Monopole charge and arc count of a multifold fermion: limits and scaling

A multifold node is a point in wave-vector space at which 2j + 1 bands meet. Each band carries an integer charge there. The sum of the charges below a gap sets the net number of conducting surface branches, or Fermi arcs, in that gap. The worked case is a model for an AlPt film, assumed to have a fourfold node (j = 3/2) and a Fermi level in the gap above the lowest band. All material parameters are assumed, so the numbers describe the model and not the compound.

1. Premises and dimensions

Electrons are independent, the crystal is periodic, and the 2j + 1 states include spin. With the wave vector k and the energy measured from the node,

H = ħv k·J, with v > 0.

Here J holds the dimensionless angular-momentum matrices of pseudospin j, with [Jx, Jy] = iJz. The helicity m = −j, …, j is the eigenvalue of J along k, and the band energies are E = mħvk.

For a normalised eigenstate u, the Berry connection is A = i⟨u|∇u⟩ and the curvature is Ω = ∇ × A. The monopole charge, or Chern number, C is the outward flux of Ω through a closed surface, divided by 2π.

The factor ħv multiplies H as a whole and drops out of the eigenstates. The curvature is a length squared, so it must scale as 1/k², while a sphere's area scales as k². Thus C depends on neither the size of v nor the radius of the sphere.

Each further scale adds one dimensionless group. A lattice constant a gives ka and defines the energy t = ħv/a. An anisotropy energy Δ gives Δ/(ħvk). The Fermi level, temperature and film thickness give E_F/t, k_BT/t and D/a.

2. The charge and its scaling with band number

For k at polar angles θ and φ, the state of helicity m is a rotated eigenstate |m⟩ of Jz:

u = exp(−iφJz) exp(−iθJy)|m⟩.

It follows that i⟨u|∂u/∂θ⟩ = 0 and i⟨u|∂u/∂φ⟩ = m cos θ. The flux per unit θ and φ is the θ derivative of the second expression, −m sin θ. The curvature is therefore radial, with component −m/k², and integration over the sphere gives

C = −2m.

The magnitude is 2|m|, and the bands below the node are positive. The n lowest bands have m = −j, …, −j + n − 1, so their total charge is

Nₙ = 2j + (2j − 2) + … + (2j − 2n + 2) = n(2j + 1 − n).

For j = 3/2:

n    m of band n    C of band n    Nₙ
1    −3/2           +3             3
2    −1/2           +1             4
3    +1/2           −1             3
4    +3/2           −3             0

The gap above the lowest band carries charge 3. The value 4 belongs to the middle gap.

For few filled bands, Nₙ = 2jn[1 − (n − 1)/(2j)]: the charge is linear in j, with a relative correction −(n − 1)/(2j). At a fixed filled fraction f = n/(2j + 1), it is Nₙ = (2j + 1)² f(1 − f), which is quadratic in 2j + 1. Growth with n turns into decline at half filling, and the full set has zero charge.

3. Weak and strong anisotropy

For j = 3/2, add a uniaxial term, as a model of strain:

H = ħv k·J + Δ(Jz² − 5/4), with Δ > 0.

Large k, ħvk ≫ Δ. In the state of helicity m, the mean of Jz² − 5/4 is (m² − 5/4)P₂, where P₂ = (3 cos²θ − 1)/2. First-order perturbation theory shifts the lowest band by ΔP₂ and the next by −ΔP₂. The gap between them is

E₂ − E₁ = ħvk − 2ΔP₂ + O(Δ²/(ħvk)).

Small k, ħvk ≪ Δ. The states with Jz = ±1/2 form a doublet at −Δ, lying 2Δ below the other two. Within it, ħv k·J acts as ħv(kxσx + kyσy + kzσz/2), where the σ are Pauli matrices. This is a j = 1/2 node with stretched axes, so its lower band has charge 1. Each doublet state couples to one upper state through an element of magnitude (√3/2)ħvk sin θ. To second order in k,

E₁,₂ = −Δ ∓ (ħvk/2)√(1 + 3 sin²θ) − 3(ħvk sin θ)²/(8Δ).

Crossover. An integer charge cannot change while the gap stays open, so the task is to locate the band touchings. Off the z axis, H is tridiagonal with nonzero off-diagonal elements. Each eigenvector is then fixed by its first component, which rules out degeneracy. On the axis the levels are ħv kz μ + Δ(μ² − 5/4), with μ the eigenvalue of Jz. The two lowest meet at kz = 0 and at kz = ±k_Δ, where

k_Δ = 2Δ/(ħv).

A sphere centred on k = 0 therefore has N₁ = 1 for k < k_Δ and N₁ = 3 for k > k_Δ. A half turn about the x axis exchanges the two outer touchings, so each carries charge 1. The anisotropy splits the charge 3 into three unit charges and preserves their sum.

With assumed values v = 3.0 × 10⁵ m/s and Δ = 10 meV, ħv is 0.197 eV nm and k_Δ is 0.101 nm⁻¹. From here on Δ = 0 unless stated.

4. From charge to arcs

Take a surface normal to x, and a closed path in its zone of wave vectors (ky, kz). Together with all values of kx, the path sweeps out a closed surface in the bulk zone. Suppose that no bulk state on this surface has energy E, and that n bands lie below E. The bulk–boundary theorem then states that the arcs at energy E crossing the path, counted with their direction, have a net number equal in magnitude to the enclosed charge of those n bands. Pairs of opposite direction cancel in this count.

The linear model cannot meet the condition above its lowest band. As kx grows without bound, the band m = −1/2 takes every energy below −(ħv/2)√(ky² + kz²) and covers that gap. A finite zone is needed, so assume a cubic lattice model with

H = t d·J, d = (sin X, sin Y, 2pqr − 1).

Here (X, Y, Z) is the wave vector from the zone centre multiplied by a, and p = cos²(X/2), q = cos²(Y/2), r = cos²(Z/2). The energies are E = mt|d|.

The vector d vanishes at X = Y = 0, Z = ±π/2. With k measured from the node at Z = −π/2,

|d| = ka[1 − (ka/4) sin²θ cos θ + O(k²a²)].

To first order d is a times the wave vector k, so the model of section 1 is recovered for ka ≪ 1. The expansion parameter reaches unity at k = 1/a. At the other node the z component of d has the opposite slope, which reverses the charges.

On a plane of constant Z, with flux counted along +z, band m has Chern number −2m times the number of times that d/|d| covers the sphere. That number is the signed count of points where d points along +z. The one candidate is X = Y = 0, where the third component is cos Z and the orientation is positive. The n lowest bands thus have total Chern number Nₙ for |Z| < π/2 and zero for π/2 < |Z| ≤ π.

The lines Z = −π and Z = 0 bound the half of the surface zone that contains one projected node. A net Nₙ arcs leave that half whenever E lies in gap n on both planes.

5. Energy windows

No component of d exceeds 1 in magnitude, so |d| ≤ √3, a value reached on the plane Z = ±π. For the lower bound, expand

|d|² − cos²Z = 4[p(1 − p) + q(1 − q) + r(1 − pq) − r²(1 − p²q²)].

The right side is concave in r. It is non-negative at r = 0, and at r = 1 it equals 4(1 − p)(1 − q)(p + q + pq), also non-negative. The smallest |d| on each plane is therefore |cos Z|, reached at X = Y = 0. On both bounding planes 1 ≤ |d| ≤ √3, which gives three windows for j = 3/2:

Energy window            Bands below    Net arcs
−3t/2 < E < −√3 t/2      1              3
−t/2 < E < t/2           2              4
√3 t/2 < E < 3t/2        3              3

Between the windows a bulk band crosses the plane Z = ±π, and the theorem gives no count for this path.

For general j ≥ 1 the lowest window has width t[j − √3(j − 1)]. The charge 2j grows with j, but in this lattice the window closes once j exceeds (3 + √3)/2 = 2.37.

With an assumed a = 0.5 nm, t is 0.395 eV, and the lowest window runs from −0.592 eV to −0.342 eV. An assumed E_F = −0.45 eV lies inside it, so a net three arcs leave the projected node. The distances from E_F to the lower and upper edges are δ₁ = 142 meV and δ₂ = 108 meV.

The matrix Jz² − 5/4 has eigenvalues ±1, so by Weyl's inequality the anisotropy moves no level by more than Δ. The count at E_F survives for Δ < δ₂, as is the case for the value assumed in section 3.

6. Low and high temperature

Hold the chemical potential at E_F. Transport samples energies with a weight equal to minus the energy derivative of the Fermi function. The part of that weight outside the three-arc window is

P = 1/[exp(δ₁/k_BT) + 1] + 1/[exp(δ₂/k_BT) + 1].

At low temperature each term is exp(−x) − exp(−2x) + …, with x = δ₁/k_BT or δ₂/k_BT. At high temperature P = 1 − (δ₁ + δ₂)/(4k_BT) + O(T⁻³). The smaller margin sets the crossover, δ₂/k_B = 1250 K. At 300 K, P is 1.9 %.

7. Thick and thin films

Take a film of thickness D ≫ a along x and width W ≫ a along z, periodic across the width, with current along y. Assume zero temperature, uncoupled faces and ballistic transport, so that each forward channel conducts e²/h. Define ρ = 2|E_F|/(3t), which runs from 1/√3 to 1 across the lowest window. The lowest band is filled except for two pockets, |d| < ρ, around the nodes.

Arc term. The planes that are both gapped at E_F and of Chern number 3 are those with |Z| < arccos ρ. Allowed values of kz are spaced by 2π/W, so there are W arccos ρ/(πa) such planes. Each supplies a net three forward channels on one face and three backward channels on the other. These channels give

G_arc = 3(e²/h) W arccos ρ/(πa).

Near the lower edge of the window, with ε = 1 − ρ, arccos ρ = √(2ε)(1 + ε/12 + …), so G_arc vanishes as a square root. Near the upper edge it tends to a finite value, with arccos ρ = arccos(1/√3) − √(3/2)(ρ − 1/√3) + ….

Bulk term. The quantity |d|² is concave in q and is at least 1 at q = 0. A line of fixed X and Z therefore has one forward Fermi crossing if sin²X + (2pr − 1)² < ρ², and none otherwise. Solving this inequality for Z gives the area of both projected pockets:

S = 4 ∫ [arccos((1 − w)/p − 1) − arccos((1 + w)/p − 1)] dX,

where w = √(ρ² − sin²X) and X runs from 0 to arcsin ρ. Each transverse mode occupies an area 4π²a²/(WD) of the (X, Z) plane, so the term proportional to thickness is

G_bulk = (e²/h) WD S/(4π²a²).

Crossover. The two terms are equal at

D* = 12πa arccos ρ/S,

and the arcs' share of their sum is s = D*/(D + D*). For D ≫ D*, s = D*/D − (D*/D)² + …. For a ≪ D ≪ D*, s = 1 − D/D* + …, a regime that requires D* ≫ a.

As ρ rises, S grows and arccos ρ falls. The crossover thickness is therefore largest at the upper edge of the window, where it is 15.3 lattice constants, and it falls to zero at the lower edge.

As |E_F| runs across the lowest window, from 0.342 eV at the upper edge to 0.592 eV at the lower, D* falls from 7.64 nm to zero along the plotted curve, with v = 3.0 × 10⁵ m/s and a = 0.5 nm held fixed. The arc term is the larger in films below the curve, and the bulk term in films above it. A film with D = 5 nm, marked by the horizontal line, lies on the arc side only when E_F is near the upper edge.

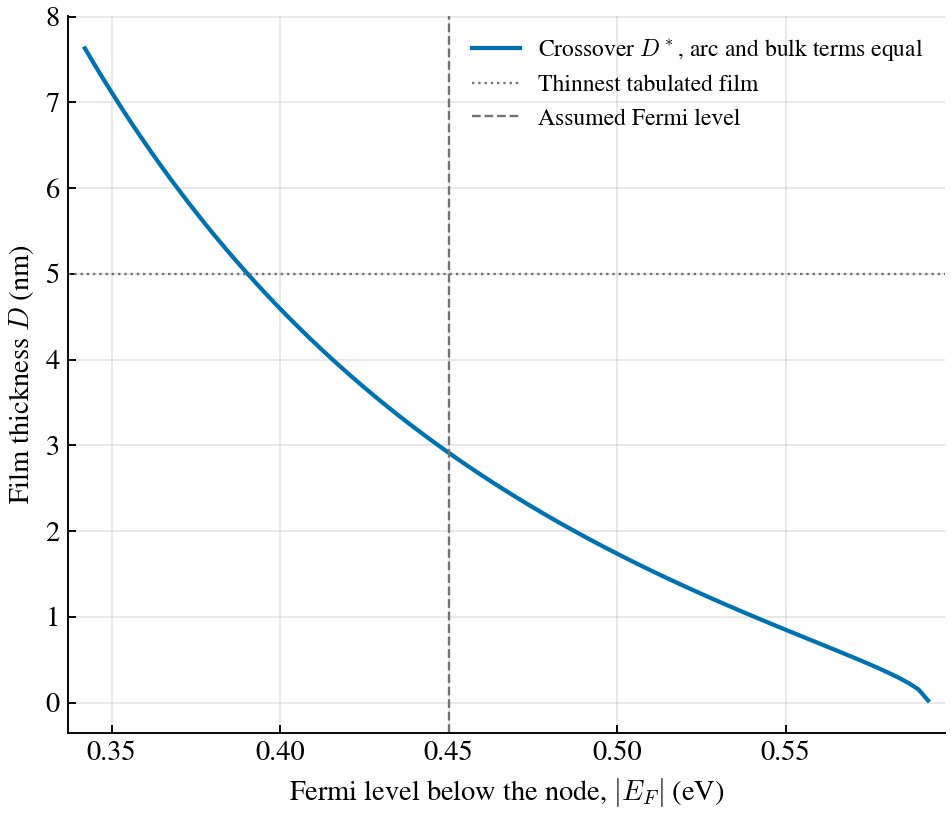

For the assumed Fermi level, ρ = 0.760 and S = 4.58. The model gives G_arc/W = 5.24 × 10⁴ S/m and G_bulk/(WD) = 1.80 × 10¹³ S/m², where the unit S is the siemens. The crossover is D* = 2.92 nm, or 5.83 lattice constants.

D (nm)    Arc share s (%)
5         36.8
10        22.6
20        12.7
50        5.51

All four films lie on the bulk side of the crossover. The conductance per cross-section from the two terms is the bulk value multiplied by 1 + D*/D, so it rises as the film is thinned, while the net arc count stays at three.